# How does disorder loss scale with group index in a slow-light membrane guide?

**Question.** I am planning a single-photon circuit on a gallium arsenide membrane. One section is a photonic-crystal guide, 100 µm long, with group index $n_g=30$. The hole walls are slightly rough. My notes contain two candidate laws for the loss per length, $A+Bn_g$ and $An_g+Bn_g^2$, with the same $A$ and $B$. Which one follows from scattering theory, and how far off would my loss budget be if I took the other?

---

**Answer.** The law is

$$\alpha=A\,n_g+B\,n_g^2 ,$$

with radiation out of the plane in the first term and backscattering in the second. The other law comes from an incident Bloch mode that was never normalised to the power it carries. It is too small by the factor $n_g$.

## Common ground

Fields vary as $e^{-i\omega t}$, and $n_g=c/v_g>0$. The premises are:

- The guide is lossless, reciprocal and non-magnetic, has period $a$ along $x$ and a real permittivity without material dispersion. It carries one guided mode in each direction.
- Guides of different $n_g$ are compared at the same $\omega$, with the same mode shape $u$ and the same radiation fields at the walls.
- A wall moves by $h(s)$, counted positive from the semiconductor ($\varepsilon_1$) into the hole ($\varepsilon_2$). The displacement is small against the width of a rough patch, and the patch is small against the scale on which the fields vary. Then $\langle h\rangle=0$ and $\langle h(s)h(s')\rangle=\sigma^2A_c\,\delta(s-s')$, where $A_c$ is the correlation area.
- The section is short enough for single scattering, $\alpha L\ll1$, and $\alpha$ is an average over the disorder.

Write the incident field as

$$\mathbf E=\mathcal E\,\mathbf u(\mathbf r)\,e^{ikx},\qquad \int_{\rm cell}\varepsilon|\mathbf u|^2\,d^3r=a .$$

Let $\mathbf R_q$ be the field that arises when outgoing channel $q$ is fed backwards with a reference power $P_1$. The displaced wall acts as a current source, and Lorentz reciprocity gives the amplitude it sends into channel $q$, up to a phase:

$$b_q=\frac{i\omega\varepsilon_0}{4P_1}\int h\,w(\mathbf R_q,\mathbf E)\,dS .$$

The wall response is

$$w(\mathbf f,\mathbf g)=(\varepsilon_1-\varepsilon_2)\,\mathbf f_\parallel\!\cdot\mathbf g_\parallel-\left(\frac1{\varepsilon_1}-\frac1{\varepsilon_2}\right)(\varepsilon f_\perp)(\varepsilon g_\perp).$$

It contains only field components that are continuous across the wall. The scattered power is $P_1|b_q|^2$, and the disorder average removes all cross terms between different wall points:

$$\langle P_q\rangle=\frac{\omega^2\varepsilon_0^2\sigma^2A_c}{16P_1}\int|w(\mathbf R_q,\mathbf E)|^2\,dS. \tag{1}$$

For the backward channel, feeding in reverse launches the forward Bloch mode with power $P_1$. So $\mathbf R_b=\mathcal E_1\mathbf u\,e^{ikx}$ with $|\mathcal E_1|^2=2P_1/(\varepsilon_0v_g)$; the power relation behind this is derived below. Define the wall integrals per length

$$K_b=\frac1a\int_{\rm cell}|w(\mathbf u,\mathbf u)|^2dS,\qquad K_q=\frac1L\int_L|w(\mathbf R_q,\mathbf u)|^2dS .$$

Equation (1) then gives the scattered powers per length

$$\frac{\langle P_b\rangle}{L}=\frac{\omega^2\varepsilon_0\sigma^2A_c}{8v_g}|\mathcal E|^2K_b,\qquad
\frac{\langle P_{\rm rad}\rangle}{L}=\frac{\omega^2\varepsilon_0^2\sigma^2A_c}{16P_1}|\mathcal E|^2\sum_qK_q. \tag{2}$$

The sum runs over the radiation channels.

## Wrong attempt (do not use)

> **This attempt is wrong.** Launch the mode with a fixed amplitude $\mathcal E_0$ and count its power as
>
> $$P_{\rm in}=\tfrac12\varepsilon_0c\,|\mathcal E_0|^2. \tag{W}$$
>
> Divide both powers in (2) by $P_{\rm in}$:
>
> $$\alpha_{\rm wrong}=\underbrace{\frac{\omega^2\varepsilon_0\sigma^2A_c}{8cP_1}\sum_qK_q}_{A}+\underbrace{\frac{\omega^2\sigma^2A_cK_b}{4c^2}}_{B}\,n_g .$$
>
> Radiation loss would then not depend on $n_g$, and backscattering would grow linearly.

## The symptom

Set $h=0$. The guide is now perfect, $\alpha_{\rm wrong}=0$, and all the power must arrive. Yet the flux of the field $\mathcal E_0\mathbf u\,e^{ikx}$ through any cross-section, averaged over a period, is $\tfrac12\varepsilon_0v_g|\mathcal E_0|^2$. Compared with (W), the transmitted fraction is

$$\frac{\tfrac12\varepsilon_0v_g|\mathcal E_0|^2}{\tfrac12\varepsilon_0c|\mathcal E_0|^2}=\frac1{n_g}.$$

For $n_g=30$ this is 0.0333. The bookkeeping loses most of the light in a guide with no loss, so it violates energy conservation.

The ratio of the two loss terms does not reveal the slip. It is $Bn_g/A$ in both laws, because the same wrong power divides both terms.

## The faulty line

The faulty line is (W). It gives the incident mode the power it would carry if its energy moved at $c$. The outgoing backward mode was normalised with $v_g$, the incident one was not.

## Mended derivation

**Power of the incident mode.** In a Bloch mode of this guide the time-averaged electric and magnetic energies per cell are equal. The energy per cell is therefore

$$U=\tfrac12\varepsilon_0\int_{\rm cell}\varepsilon|\mathbf E|^2d^3r=\tfrac12\varepsilon_0a|\mathcal E|^2 .$$

In a lossless periodic guide this energy travels at the group velocity, so

$$P=\frac{v_gU}{a}=\tfrac12\varepsilon_0v_g|\mathcal E|^2. \tag{3}$$

Unit power thus requires $|\mathcal E|^2\propto n_g$.

**Radiation.** Divide the second power in (2) by (3):

$$\alpha_{\rm rad}=\frac{\omega^2\varepsilon_0\sigma^2A_c}{8P_1v_g}\sum_qK_q=A\,n_g .$$

The one factor $n_g$ comes from the incident mode.

**Backscattering.** Divide the first power in (2) by (3):

$$\alpha_{\rm back}=\frac{\omega^2\sigma^2A_c}{4v_g^2}K_b=B\,n_g^2 .$$

Here one factor $n_g$ comes from the incident mode and one from the outgoing mode. Scattering into the forward mode leaves the energy in the guided beam, so the sum is

$$\boxed{\alpha=A\,n_g+B\,n_g^2=n_g\,\alpha_{\rm wrong}}$$

**Check of the prefactor.** Put a thin layer of thickness $d$ and permittivity $n^2+\Delta\varepsilon$ into a uniform medium of index $n$, with a plane wave at normal incidence. There $n_g=n$, and the amplitude formula with (3) gives

$$r=\frac{i\omega n}{2c}\,\frac{\Delta\varepsilon\,d}{n^2}=\frac{i\omega\,\Delta\varepsilon\,d}{2nc}.$$

This equals the first-order term in $d$ of the Fresnel reflection from the layer.

## Check of both powers of $n_g$ in a solvable chain

Take identical cavities at spacing $a$ with frequency $\Omega$ and coupling $J$. Their amplitudes obey

$$\omega c_m=\Omega c_m-J(c_{m+1}+c_{m-1}).$$

The band is $\omega=\Omega-2J\cos ka$, with $v_g=2Ja\sin ka$. Every Bloch wave has equal $|c_m|$ on all cavities, so the mode shape is fixed while $v_g$ changes.

Shift the frequency of cavity $0$ by $\delta$. Use $c_m=e^{ikam}+r\,e^{-ikam}$ for $m\le0$ and $c_m=t\,e^{ikam}$ for $m\ge0$. Continuity at $m=0$ requires $t=1+r$, and the equation for cavity $0$ then yields

$$r=\frac{\delta}{iv_g/a-\delta},\qquad t=\frac{iv_g/a}{iv_g/a-\delta}.$$

- **Real $\delta$ (backscattering).** For weak detuning $|r|^2\to(\delta a/v_g)^2$, which is proportional to $n_g^2$. For two neighbouring cavities with independent shifts $\pm\delta$, the cross term averages out and the mean reflectance is $2(\delta a/v_g)^2$ to second order. Reflected powers add, as in (1).
- **$\delta=-i\gamma/2$ (radiation).** The cavity now leaks energy at the rate $\gamma$. For weak leakage the lost fraction is $1-|r|^2-|t|^2\to\gamma a/v_g$, which is proportional to $n_g$.

Both exponents agree with the boxed law.

## Size of the error in your guide

With no measured roughness to hand, I use a model membrane guide with assumed coefficients $A=0.05$ cm⁻¹ and $B=0.005$ cm⁻¹. The results below belong to this model.

| $n_g$ | $\alpha$ (cm⁻¹) | $\alpha_{\rm wrong}$ (cm⁻¹) |
|---:|---:|---:|
| 5 | 0.375 | 0.0750 |
| 15 | 1.88 | 0.125 |
| 30 | 6 | 0.200 |

The two loss channels are equal at $n_g=A/B=10$. Your guide lies above that, so backscattering is the larger part.

How does the loss per length grow with group index under each law? The plot shows both laws and the two parts of the mended one, with $A=0.05$ cm⁻¹ and $B=0.005$ cm⁻¹ held fixed. The mended curve turns from the radiation line towards the steeper backscattering line around their crossing at $n_g=10$, while the wrong law falls further and further below it.

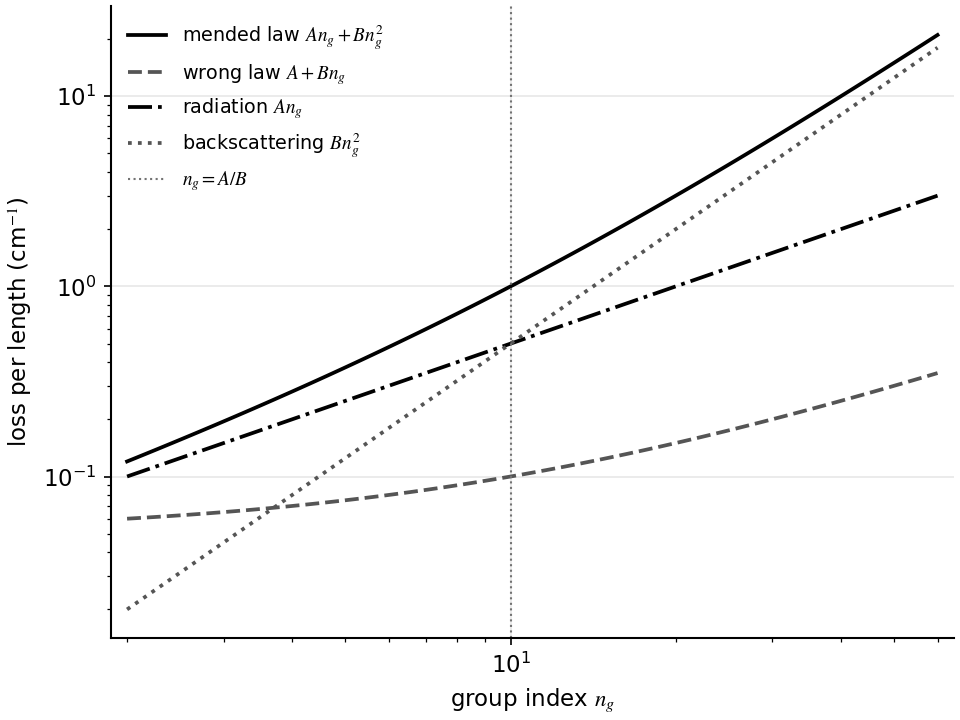

In a linear passive guide, the lost power fraction is also the probability that a single photon is lost from the forward mode. Over 100 µm the mended law gives $\alpha L=0.0600$, while the wrong law gives 0.00200. The wrong budget is too low by a factor of 30.

The same factor enters the permitted length. For a loss probability of 0.01, the mended law allows 16.7 µm of slow guide, and the wrong law would allow 500 µm. A section built to that second length would have $\alpha L=0.300$. That is no longer small against 1, so the wrong length also leaves the single-scattering regime on which the loss law rests.